\section*{Brownian noise floor of a proof-mass accelerometer: the memoryless-damping assumption}

A proof mass $m$ with resonance $\omega_0$ and quality factor $Q$ at temperature $T$ has the white input-referred acceleration noise
\begin{equation}
a_n=\sqrt{S_0},\qquad S_0=\frac{4k_BT\omega_0}{mQ},
\label{white}
\end{equation}
provided that the damping force follows the present velocity of the mass. If a share $s$ of the dissipation at resonance comes instead from a suspension with a constant loss angle, the noise power density becomes
\begin{equation}
S_a(\omega)=S_0\left[1+s\left(\frac{\omega_0}{\omega}-1\right)\right].
\label{preview}
\end{equation}
In the model geophone element treated below, at 77 K, this multiplies the power density at 0.1 Hz by 4.96. The sections below derive both formulas and evaluate the correction.

\subsection*{Conventions}

The displacement $x$ of the mass is measured relative to the case, and $a$ is the acceleration of the case. Fourier components vary as $e^{i\omega t}$. Spectral densities are one-sided and refer to the frequency $f=\omega/2\pi$ in hertz, so $a_n$ has the unit m\,s$^{-2}$\,Hz$^{-1/2}$. The suspension is linear and in equilibrium at $T$, the case follows the imposed motion, and the noise is classical, $\hbar\omega\ll k_BT$. Readout noise is left out of $S_a$.

\subsection*{Where the assumption enters}

With a spring $k$ and a damper $\gamma$ the equation of motion is
\begin{equation}
m\ddot x+\gamma\dot x+kx=-ma+F,
\label{motion}
\end{equation}
where $F$ is the thermal force. The case acceleration and the thermal force stand on the same side, so both pass through the same mechanical response. A force $F$ moves the mass exactly as a case acceleration $-F/m$ does, and therefore
\begin{equation}
S_a(\omega)=\frac{S_F(\omega)}{m^2}.
\label{refer}
\end{equation}
The resonance peak cancels from this relation. The mechanical response acts on signal and thermal force alike, below, at and above $\omega_0$.

What remains is to find $S_F$. Equipartition requires $\langle x^2\rangle=k_BT/k$. This is one number, while $S_F(\omega)$ is a function, so a further premise is needed. Here the assumption enters: the damper has no memory. Its friction depends on the present velocity, and its thermal force is uncorrelated from one instant to the next, which makes $S_F$ independent of frequency. The constant can then be taken out of the integral for the variance:
\begin{equation}
\langle x^2\rangle=S_F\int_0^\infty\frac{d\omega/2\pi}{(k-m\omega^2)^2+\gamma^2\omega^2}=\frac{S_F}{4k\gamma}.
\label{equi}
\end{equation}
Setting this equal to $k_BT/k$ gives
\begin{equation}
S_F=4k_BT\gamma .
\label{nyquist}
\end{equation}
With $\gamma=m\omega_0/Q$, equations \eqref{refer} and \eqref{nyquist} give \eqref{white}. The flat spectrum is thus a property of the damper, and the cancellation of the resonance merely passes it on to the acceleration.

\subsection*{A suspension with memory}

To drop the assumption, keep the damper $\gamma$ and add an arm between mass and case. The arm is a spring $\kappa$, attached to the mass, in series with a memoryless damper of coefficient $\kappa\tau$, attached to the case. The time $\tau$ is the relaxation time of the arm. Let $y$ be the displacement of the massless junction between the two parts. The force balance there is
\begin{equation}
\kappa\tau\,\dot y=\kappa(x-y)+\xi ,
\label{junction}
\end{equation}
where $\xi$ is the thermal force of the arm's damper. The premise here is that the thermal force of a memoryless damper is set by its coefficient and temperature, whatever it is attached to. Equation \eqref{nyquist} then gives $S_\xi=4k_BT\kappa\tau$.

The force of the arm on the mass is $-\kappa(x-y)$. Solving \eqref{junction} for $y$ and inserting it gives
\begin{equation}
-\kappa(x-y)=-\frac{i\omega\tau\kappa}{1+i\omega\tau}\,x+\frac{\xi}{1+i\omega\tau}.
\label{arm}
\end{equation}
The first term is the mechanical reaction of the arm. Since the velocity is $i\omega x$, the part of this reaction that opposes the velocity in phase has the coefficient
\begin{equation}
R_\tau(\omega)=\mathrm{Re}\,\frac{\kappa\tau}{1+i\omega\tau}=\frac{\kappa\tau}{1+\omega^2\tau^2}.
\label{rtau}
\end{equation}
The second term of \eqref{arm} is the thermal force that reaches the mass. Its density is
\begin{equation}
\frac{4k_BT\kappa\tau}{|1+i\omega\tau|^2}=4k_BT\,R_\tau(\omega).
\label{armnoise}
\end{equation}
The arm therefore obeys the same rule as the simple damper, with its resistance taken at the frequency of interest. For several arms with independent thermal forces the densities add, and so do the resistances. The total is
\begin{equation}
S_a(\omega)=\frac{4k_BT}{m^2}\,R(\omega),\qquad R(\omega)=\gamma+\sum_\tau R_\tau(\omega).
\label{general}
\end{equation}

Equipartition does not decide between the white and the coloured spectrum. With one arm the potential energy is $\frac12kx^2+\frac12\kappa(x-y)^2$. Integrating the Boltzmann factor over $y$ at fixed $x$ gives a constant factor, so $\langle x^2\rangle$ is still $k_BT/k$. The total thermal motion is the same; its distribution over frequency is different.

\subsection*{Constant loss angle}

Now take a continuous set of arms with relaxation times from $\tau_1$ to $\tau_2$, spread evenly in $\ln\tau$. The spring constant in an interval $d\tau$ is $\kappa_0\,d\tau/\tau$. Their combined resistance is
\begin{equation}
\int_{\tau_1}^{\tau_2}\frac{\kappa_0\,d\tau}{1+\omega^2\tau^2}
=\frac{\kappa_0}{\omega}\left[\arctan\omega\tau_2-\arctan\omega\tau_1\right].
\label{arms}
\end{equation}
For $\omega\tau_1\ll1\ll\omega\tau_2$ the bracket tends to $\pi/2$. The resistance then varies as $1/\omega$, and the lossy part of the stiffness, $\omega$ times the resistance, is constant. Define the loss angle $\phi$ as this lossy stiffness divided by $m\omega_0^2$:
\begin{equation}
\phi=\frac{\pi\kappa_0}{2m\omega_0^2},\qquad
R(\omega)=\gamma+\frac{m\omega_0^2\phi}{\omega}.
\label{phi}
\end{equation}
The arms also add an elastic stiffness. It belongs to the response that cancels in \eqref{refer}, and its effect on the resonance is included by letting $\omega_0$ denote the actual resonance, where the elastic force balances inertia.

\subsection*{The correction at fixed measured $Q$}

Let $Q$ be $2\pi$ times the peak kinetic energy divided by the energy dissipated per cycle, in steady oscillation at $\omega_0$. For amplitude $A$ the peak kinetic energy is $\frac12m\omega_0^2A^2$ and the dissipated energy is $\pi R(\omega_0)\omega_0A^2$. Hence
\begin{equation}
\frac1Q=\frac{R(\omega_0)}{m\omega_0}=\frac{\gamma}{m\omega_0}+\phi .
\label{q}
\end{equation}
The share of the dissipation at resonance that comes from the suspension is
\begin{equation}
s=Q\phi,\qquad 0\le s\le1 .
\label{share}
\end{equation}
Eliminating $\gamma$ from \eqref{phi} by means of \eqref{q} gives
\begin{equation}
R(\omega)=\frac{m\omega_0}{Q}\left[1-s+s\,\frac{\omega_0}{\omega}\right],
\label{rfinal}
\end{equation}
and \eqref{general} turns this into \eqref{preview}. The correction is linear in $s$, with no further terms for this loss law.

Three consequences follow directly.
\begin{itemize}
\item At $\omega=\omega_0$ the correction vanishes for every $s$. A measurement of $Q$ at resonance fixes the noise there and leaves the noise elsewhere open.
\item Below resonance the noise lies above $S_0$. The power density reaches $2S_0$ at $\omega=\omega_0s/(1+s)$.
\item Above resonance the noise lies below $S_0$ and approaches $(1-s)S_0$, as long as the loss angle stays constant.
\end{itemize}

\subsection*{Size in a geophone element at 77 K}

The numbers belong to a model of a silicon geophone element, not to a measured device. Its assumed parameters are a proof mass of 2 × 10⁻⁴ kg, a resonance at 10 Hz, $Q=$ 2000 and a loss angle $\phi=$ 2 × 10⁻⁵. The band of interest runs from 0.1 Hz to 100 Hz. At its upper edge $\hbar\omega/k_BT$ is 6.2 × 10⁻¹¹, which meets the classical premise.

The relaxation times are assumed to run from 10⁻⁶ s to 10⁴ s. The bracket in \eqref{arms} has a single maximum, at $\omega=1/\sqrt{\tau_1\tau_2}$, so its largest shortfall from $\pi/2$ within the band occurs at an edge. The relative shortfall is 1.0 × 10⁻⁴ at the lower edge and 4.0 × 10⁻⁴ at the upper edge. The constant-angle formula is therefore used across the band.

Equation \eqref{white} gives a white floor of 0.817 nm\,s$^{-2}$\,Hz$^{-1/2}$. The suspension share is $s=$ 0.0400, and \eqref{preview} yields the following values, with both noise columns in nm\,s$^{-2}$\,Hz$^{-1/2}$.

\begin{center}
\begin{tabular}{rrrr}
\hline
$f$ (Hz) & $S_a/S_0$ & white $a_n$ & corrected $a_n$\\
\hline
0.1 & 4.96 & 0.817 & 1.82\\
1 & 1.36 & 0.817 & 0.953\\
10 & 1 & 0.817 & 0.817\\
100 & 0.964 & 0.817 & 0.802\\
\hline
\end{tabular}
\end{center}

The power density has doubled at 0.385 Hz, inside the band. At the lower edge the amplitude density is 2.23 times the white value, although the suspension supplies a share of just 0.0400 of the loss at resonance. The factor $\omega_0/\omega$ makes up for the small share.

The corrected amplitude density and the white floor are plotted together against frequency, at 77 K with $m=$ 2 × 10⁻⁴ kg, a resonance at 10 Hz, $Q=$ 2000 and $\phi=$ 2 × 10⁻⁵. The two curves cross at resonance. Below it the corrected noise climbs ever further above the floor towards the lower band edge, while above it the noise settles only slightly under the floor.

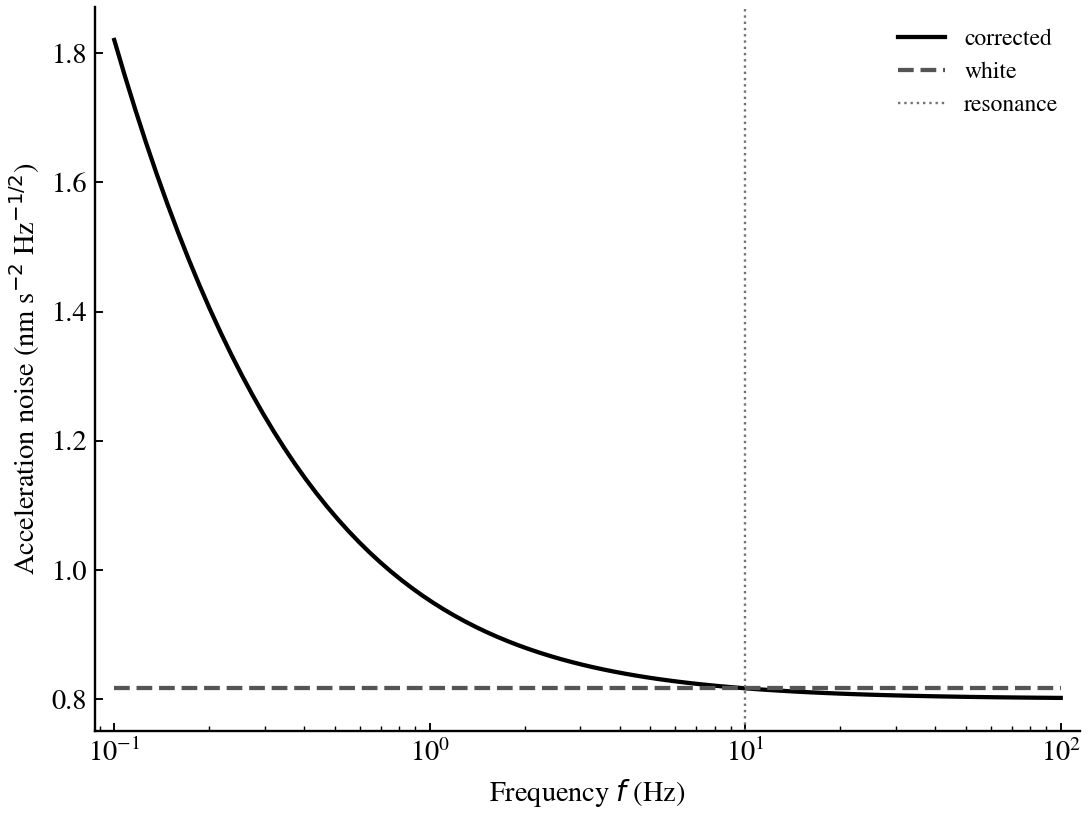

\subsection*{Why a wide-band reading can hide it}

Integrating \eqref{preview} from $f_1$ to $f_2$, with $f_0=\omega_0/2\pi$, gives the mean-square acceleration noise
\begin{equation}
\langle a^2\rangle=S_0\left[(1-s)(f_2-f_1)+s f_0\ln\frac{f_2}{f_1}\right].
\label{band}
\end{equation}
From 0.1 Hz to 1 Hz the root-mean-square noise is 1.09 nm\,s$^{-2}$, which is 1.41 times the white prediction. Over the whole band up to 100 Hz the same ratio is 0.994. The deficit above resonance outweighs the excess below it, so the wide-band total is slightly smaller than the white formula predicts while the low-frequency noise is larger.

The spectrum itself separates the two losses. Multiplying \eqref{preview} by $f$ gives
\begin{equation}
fS_a=(1-s)S_0\,f+sS_0f_0 .
\label{line}
\end{equation}
Plotted against $f$, the Brownian part of $fS_a$ is a straight line. Its intercept divided by its slope is $f_0s/(1-s)$, which yields $s$ once $f_0$ is known.

\subsection*{What it means for a design}

Suppose the damper $\gamma$ is removed while $\phi$, $m$, $\omega_0$ and $T$ stay as they are. The quality factor rises to $1/\phi$, which is 50000 in the model. Equation \eqref{white} then promises a power density smaller by the factor $1/s=$ 25. The density from \eqref{general} becomes
\begin{equation}
S_a(\omega)=\frac{4k_BT\omega_0^2\phi}{m\omega},
\label{vacuum}
\end{equation}
and at 0.1 Hz it is smaller than before by a factor of 1.24. At this frequency most of the noise came from the suspension, which the change leaves untouched.

The white formula can be kept down to a frequency $\omega_1<\omega_0$ with a relative power error of at most $\epsilon$ on that side of resonance if
\begin{equation}
\phi\le\frac{\epsilon}{Q\,(\omega_0/\omega_1-1)} .
\label{limit}
\end{equation}
For $\epsilon=$ 10 percent at 0.1 Hz and the assumed $Q$, the model requires a loss angle of at most 5.05 × 10⁻⁷. The assumed loss angle is 39.6 times this bound, so a noise budget for the lower end of the band has to use \eqref{preview}.